# Ambipolar diffusion of doubly charged oxygen vacancies and electrons

## Statement

An oxide film contains oxygen vacancies of charge $+2e$ at concentration $c=[\mathrm{V_O^{\bullet\bullet}}]$ and conduction electrons at concentration $n$. Their diffusivities are $D_V$ and $D_n$. If the film is neutral, $n=2c$, if it carries no net electric current, and if both species are dilute enough for Boltzmann statistics, then the vacancy flux is

$$J_V=-D_{\rm chem}\,\frac{\partial c}{\partial x},\qquad D_{\rm chem}=\frac{3D_VD_n}{2D_V+D_n}. \tag{1}$$

The electron flux is $J_n=2J_V$. For constant $D_V$ and $D_n$ the concentration obeys

$$\frac{\partial c}{\partial t}=D_{\rm chem}\frac{\partial^2c}{\partial x^2}, \tag{2}$$

and for $D_n/D_V\to\infty$ the chemical diffusivity tends to $3D_V$.

The two species are coupled by the electric field

$$E=-\frac{k_BT}{e}\,\beta\,\frac{\partial\ln c}{\partial x},\qquad \beta=\frac{D_n-D_V}{D_n+2D_V}. \tag{3}$$

## Conventions and premises

The elementary charge $e$ is positive, so an electron has charge $-e$. The coordinate $x$ runs through the film from the substrate at $x=0$ to the free surface at $x=L$. Fluxes $J_V$ and $J_n$ count particles per area and time, relative to the oxide lattice, and are positive towards the surface. The potential $\phi$ and the field are related by $E=-\partial\phi/\partial x$.

The derivation uses these premises:

1. The film is homogeneous apart from $c$, $n$ and $\phi$, and its temperature $T$ is uniform. All quantities depend on $x$ and time $t$.
2. Vacancies and electrons are the charged species that enter the charge balance. Every vacancy is doubly ionised.
3. Both species are dilute and nondegenerate, so the concentration-dependent part of each chemical potential is $k_BT$ times the logarithm of the concentration.
4. Each flux is proportional to the gradient of the electrochemical potential of its own species. Cross coefficients are set to zero.
5. The carrier balance is neutral: $n=2c$ at every $x$ and $t$.
6. The substrate passes neither vacancies nor electrons. Inside the film, vacancies are neither created nor destroyed.
7. $D_V$ and $D_n$ are positive constants.

## Proof

### Step 1: the two flux laws

By premises 1 and 3 the electrochemical potentials per particle are

$$\tilde\mu_V=\mu_V^0+k_BT\ln c+2e\phi,\qquad \tilde\mu_n=\mu_n^0+k_BT\ln n-e\phi, \tag{4}$$

where $\mu_V^0$ and $\mu_n^0$ do not depend on $x$; the arguments of the logarithms are understood as divided by a fixed reference concentration. Premise 4 gives

$$J_V=-\frac{D_Vc}{k_BT}\frac{\partial\tilde\mu_V}{\partial x},\qquad J_n=-\frac{D_nn}{k_BT}\frac{\partial\tilde\mu_n}{\partial x}. \tag{5}$$

The prefactors define the diffusivities: without a field, $c\,\partial\ln c/\partial x=\partial c/\partial x$ turns the first law into $J_V=-D_V\,\partial c/\partial x$, and the second becomes $J_n=-D_n\,\partial n/\partial x$ in the same way.

With a field, let $f=eE/k_BT$, which has the dimension of an inverse length. Since $\partial\phi/\partial x=-E$, inserting (4) into (5) gives

$$J_V=-D_V\frac{\partial c}{\partial x}+2D_Vcf, \tag{6}$$

$$J_n=-D_n\frac{\partial n}{\partial x}-D_nnf. \tag{7}$$

The opposite signs of the drift terms reflect the opposite charges. The factor 2 in (6) is the charge number of the vacancy.

Equation (7) also links $D_n$ to the electron mobility $\mu_e$. The drift flux of electrons in a field is $-\mu_enE$. Equating it to $-D_nneE/k_BT$ gives the Einstein relation

$$D_n=\frac{\mu_ek_BT}{e}. \tag{8}$$

### Step 2: why the net current vanishes

The charge density of the two species is $\rho=e(2c-n)$ and their current density is $j=e(2J_V-J_n)$. Charge conservation requires

$$\frac{\partial\rho}{\partial t}+\frac{\partial j}{\partial x}=0.$$

Premise 5 sets $\rho=0$ in this balance, so $j$ does not depend on $x$. Premise 6 sets $j=0$ at $x=0$. Hence $j=0$ throughout the film, and

$$J_n=2J_V. \tag{9}$$

The free surface is compatible with this condition when oxygen enters by the reaction

$$\tfrac12\mathrm{O_2}+\mathrm{V_O^{\bullet\bullet}}+2e'\longrightarrow\mathrm{O_O^\times}.$$

Each reaction event consumes one vacancy and two electrons. It therefore requires two electrons to arrive for each vacancy, which is equation (9) at $x=L$.

### Step 3: elimination of the field

Neutrality gives $n=2c$ and $\partial n/\partial x=2\,\partial c/\partial x$. The electron flux (7) becomes

$$J_n=-2D_n\frac{\partial c}{\partial x}-2D_ncf.$$

Insert this and (6) into (9):

$$-2D_n\frac{\partial c}{\partial x}-2D_ncf=-2D_V\frac{\partial c}{\partial x}+4D_Vcf.$$

Division by 2 and collection of the field terms on one side give

$$(D_n+2D_V)\,cf=-(D_n-D_V)\frac{\partial c}{\partial x}.$$

Because both diffusivities are positive, the bracket on the left is positive and can be divided out:

$$cf=-\beta\frac{\partial c}{\partial x}. \tag{10}$$

Division by $c$ and restoration of $f=eE/k_BT$ give the field (3).

### Step 4: the chemical diffusivity

Equation (10) inserted into (6) yields

$$J_V=-D_V(1+2\beta)\frac{\partial c}{\partial x}. \tag{11}$$

The bracket is

$$1+2\beta=\frac{D_n+2D_V+2D_n-2D_V}{D_n+2D_V}=\frac{3D_n}{D_n+2D_V}.$$

Multiplication by $D_V$ gives the diffusivity in (1). The electron law provides a check. With (10) it reads

$$J_n=-2D_n(1-\beta)\frac{\partial c}{\partial x},\qquad 1-\beta=\frac{3D_V}{D_n+2D_V}.$$

Thus $J_n=-2D_{\rm chem}\,\partial c/\partial x=2J_V$, as (9) demands.

### Step 5: the diffusion equation

By premise 6 the number of vacancies in any interior slice changes through the fluxes at its two faces. In the limit of a thin slice,

$$\frac{\partial c}{\partial t}=-\frac{\partial J_V}{\partial x}.$$

Inserting (1) and using the constancy of $D_{\rm chem}$, which follows from premise 7, gives (2). The electron balance leads to the same equation, because both $n$ and $J_n$ are twice the corresponding vacancy quantities. This completes the proof.

## Origin of the factor three

The result also follows without calculating the field. Solve each law in (5) for the gradient of its electrochemical potential, and add the vacancy equation to twice the electron equation. The electrostatic terms $2e\phi$ and $-2e\phi$ cancel. With $J_n=2J_V$ and $n=2c$,

$$k_BTJ_V\left(\frac{1}{D_Vc}+\frac{4}{2D_nc}\right)=-\frac{\partial}{\partial x}\left(k_BT\ln c+2k_BT\ln n\right).$$

The right-hand side is $-3k_BT\,\partial\ln c/\partial x$, since the constant $\ln2$ in $\ln n=\ln2+\ln c$ has no gradient. Multiplication by $c/k_BT$ gives

$$J_V\left(\frac1{D_V}+\frac2{D_n}\right)=-3\frac{\partial c}{\partial x}. \tag{12}$$

The factor 3 counts the particles in a neutral group: one vacancy and two electrons, each contributing one logarithm to the driving force. The bracket adds their resistances to motion.

Equation (12) can be written as

$$\frac1{D_{\rm chem}}=\frac13\frac1{D_V}+\frac23\frac1{D_n}. \tag{13}$$

The chemical diffusivity is therefore a weighted harmonic mean, and it lies between $D_V$ and $D_n$ when these differ.

The same calculation covers a donor defect of charge $+ze$ with positive integer $z$. Neutrality is $n=zc$, zero current is $J_n=zJ_V$, and the neutral group holds $1+z$ particles. The resistance bracket becomes $1/D_V+z^2/(zD_n)$, so

$$D_{\rm chem}^{(z)}=\frac{(1+z)D_VD_n}{zD_V+D_n}.$$

For $z=2$ this is (1).

## Limits and the internal potential

Division of numerator and denominator of (1) by $D_n$ gives

$$D_{\rm chem}=\frac{3D_V}{1+2D_V/D_n}\longrightarrow3D_V\qquad(D_n/D_V\to\infty).$$

The relative distance from this limit is

$$1-\frac{D_{\rm chem}}{3D_V}=\frac{2D_V}{2D_V+D_n}. \tag{14}$$

In the opposite limit, $D_V/D_n\to\infty$, equation (1) tends to $3D_n/2$. For $D_V=D_n$ the field vanishes and $D_{\rm chem}$ equals the common diffusivity.

$D_{\rm chem}/D_V$ from (1) is plotted against $D_n/D_V$, together with the smaller of the two limiting values $3D_n/2$ and $3D_V$. The full result follows the electron diffusivity on the left and levels off at three times the vacancy diffusivity on the right. The limits meet at $D_n=2D_V$, where the full result is half their common value.

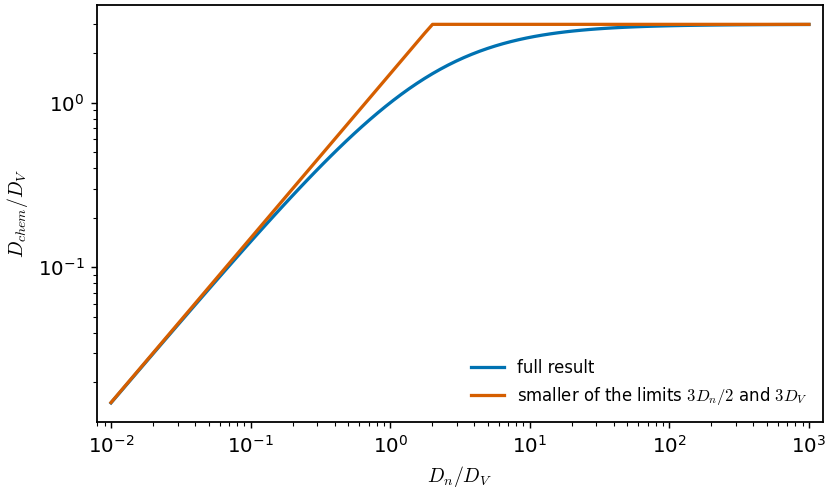

When electrons are faster, $\beta>0$ and the field points towards lower $c$. It pushes the positive vacancies down their concentration gradient and holds the electrons back. In the fast-electron limit $\beta\to1$, so (11) splits the vacancy flux into one part diffusion and two parts drift.

Integration of (3), with $E=-\partial\phi/\partial x$, gives the potential difference between substrate and surface:

$$\phi(0,t)-\phi(L,t)=\frac{k_BT}{e}\,\beta\ln\frac{c(0,t)}{c(L,t)}. \tag{15}$$

The more vacancy-rich side is at the higher potential if $D_n>D_V$.

## Vacancy loss during an oxygen anneal

Let the film start with uniform concentration $c_0$. From $t=0$ the oxygen atmosphere holds the surface at a lower, constant concentration $c_s>0$, while the substrate remains impermeable. The conditions are

$$c(x,0)=c_0,\qquad c(L,t)=c_s,\qquad \left.\frac{\partial c}{\partial x}\right|_{x=0}=0.$$

The last condition follows from $J_V(0,t)=0$ and (1).

Write $k_m=2m+1$ for $m=0,1,2,\ldots$ and $\Theta=D_{\rm chem}t/L^2$. The function $\cos(k_m\pi x/2L)$ has zero slope at the substrate and vanishes at the surface. Its second derivative is $-(k_m\pi/2L)^2$ times itself. Equation (2) therefore makes its amplitude decay as $\exp(-k_m^2\pi^2\Theta/4)$.

These functions are orthogonal on the interval from 0 to $L$, and the square of each has mean value $1/2$. The initial excess $c_0-c_s$ thus has the expansion coefficients

$$(c_0-c_s)\,2\int_0^1\cos\frac{k_m\pi u}{2}\,du=(c_0-c_s)\frac{4(-1)^m}{k_m\pi}.$$

The solution for $t>0$ is

$$c=c_s+(c_0-c_s)\sum_{m=0}^{\infty}\frac{4(-1)^m}{k_m\pi}\,e^{-k_m^2\pi^2\Theta/4}\cos\frac{k_m\pi x}{2L}. \tag{16}$$

The mean of the cosine over the thickness is $2(-1)^m/(k_m\pi)$. With $\bar c$ as the film average, the remaining fraction of the excess is

$$r(\Theta)=\frac{\bar c-c_s}{c_0-c_s}=\sum_{m=0}^{\infty}\frac{8}{k_m^2\pi^2}\,e^{-k_m^2\pi^2\Theta/4}. \tag{17}$$

The slowest term decays with the time constant

$$\tau=\frac{4L^2}{\pi^2D_{\rm chem}}. \tag{18}$$

## Two tests of the premises

### Neutrality

The field (3) needs a charge density as its source. With relative permittivity $\varepsilon_r$, Poisson's equation gives $\rho=\varepsilon_r\varepsilon_0\,\partial E/\partial x$. Relative to the electron charge density this is

$$\frac{\rho}{en}=-\beta\lambda^2\frac{\partial^2\ln c}{\partial x^2},\qquad \lambda^2=\frac{\varepsilon_r\varepsilon_0k_BT}{e^2n}.$$

The maximum principle for (2), with the stated initial and boundary conditions, ensures $c\ge c_s$. Hence $\lambda^2\le\lambda_s^2$, where $\lambda_s^2$ is evaluated at $n=2c_s$. Furthermore,

$$\frac{\partial^2\ln c}{\partial x^2}=\frac1c\frac{\partial^2c}{\partial x^2}-\left(\frac1c\frac{\partial c}{\partial x}\right)^2.$$

Differentiate (16) and replace each sine and cosine by its largest magnitude, 1. With $q_m=\exp(-k_m^2\pi^2\Theta/4)$ and $a=(c_0-c_s)/c_s$, the result for $\beta>0$ is

$$\left|\frac{\rho}{en}\right|\le\beta\frac{\lambda_s^2}{L^2}\left[a\sum_{m=0}^{\infty}k_m\pi q_m+\left(2a\sum_{m=0}^{\infty}q_m\right)^2\right]. \tag{19}$$

A small right-hand side makes the neutral carrier balance consistent with the field it produces.

### Nondegeneracy

For a parabolic conduction band with density-of-states mass $m^*$, the effective density of states is

$$N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2}.$$

Let $w=e^{\eta}$, where $\eta$ is the Fermi energy above the band edge divided by $k_BT$. Expansion of the Fermi–Dirac integral for small $w$ gives $n/N_c=w-w^2/2^{3/2}+\cdots$. Therefore

$$g=\frac{d\eta}{d\ln n}=1+\frac{n}{2^{3/2}N_c}+\cdots. \tag{20}$$

Boltzmann statistics correspond to $g=1$. In the driving force of (12), the two electron logarithms acquire the factor $g$, so 3 is replaced by $1+2g$. In the fast-electron limit the relative change of $D_{\rm chem}$ is $2(g-1)/3$.

## Numerical illustration: a model In2O3 film in oxygen

A film of thickness 200 nm is annealed at 800 K for 3600 s. The material parameters and concentrations below are assumed, so the results belong to this model film.

| Assumed quantity | Value |
|---|---:|
| Vacancy diffusivity $D_V$ | 2 × 10⁻¹⁴ cm$^2$/s |
| Electron mobility $\mu_e$ | 20 cm$^2$/(V s) |
| Initial vacancy concentration $c_0$ | 2 × 10¹⁷ cm$^{-3}$ |
| Surface vacancy concentration $c_s$ | 10¹⁷ cm$^{-3}$ |
| Relative permittivity $\varepsilon_r$ | 9 |
| Mass ratio $m^*/m_e$, with $m_e$ the free-electron mass | 0.3 |

**Diffusivity.** The Einstein relation (8) gives $D_n=$ 1.38 cm$^2$/s. Equation (1) then gives $D_{\rm chem}=$ 6.00 × 10⁻¹⁴ cm$^2$/s. By (14), its relative distance from $3D_V$ is 2.90 × 10⁻¹⁴. The model film is in the fast-electron limit.

**Vacancy loss.** The time constant (18) is 2700 s, and the anneal corresponds to $\Theta=$ 0.540. Equation (17) gives a remaining excess fraction $r=$ 0.214. The average vacancy concentration is

$\bar c=c_s+r(c_0-c_s)=$ 1.21 × 10¹⁷ cm$^{-3}$,

and neutrality gives an average electron concentration of 2.43 × 10¹⁷ cm$^{-3}$.

If $D_V$ were inserted in place of $D_{\rm chem}$, the calculated remaining fraction would be 0.522. The field-driven part of the vacancy flux accounts for the difference.

**Internal potential.** At the end of the anneal, (16) gives 1.34 × 10¹⁷ cm$^{-3}$ at the substrate. By (15), the substrate side is 20.0 mV above the surface side.

**Consistency.** The bound (19) on the relative charge imbalance at the end of the anneal is 0.47 %. The largest electron concentration is $2c_0$, for which (20) gives $g-1=$ 0.79 % to first order. The corresponding change of $D_{\rm chem}$ is 0.53 %. Within Boltzmann statistics, vacancies and electrons leave the model film together with a chemical diffusivity of three times $D_V$ to the printed precision.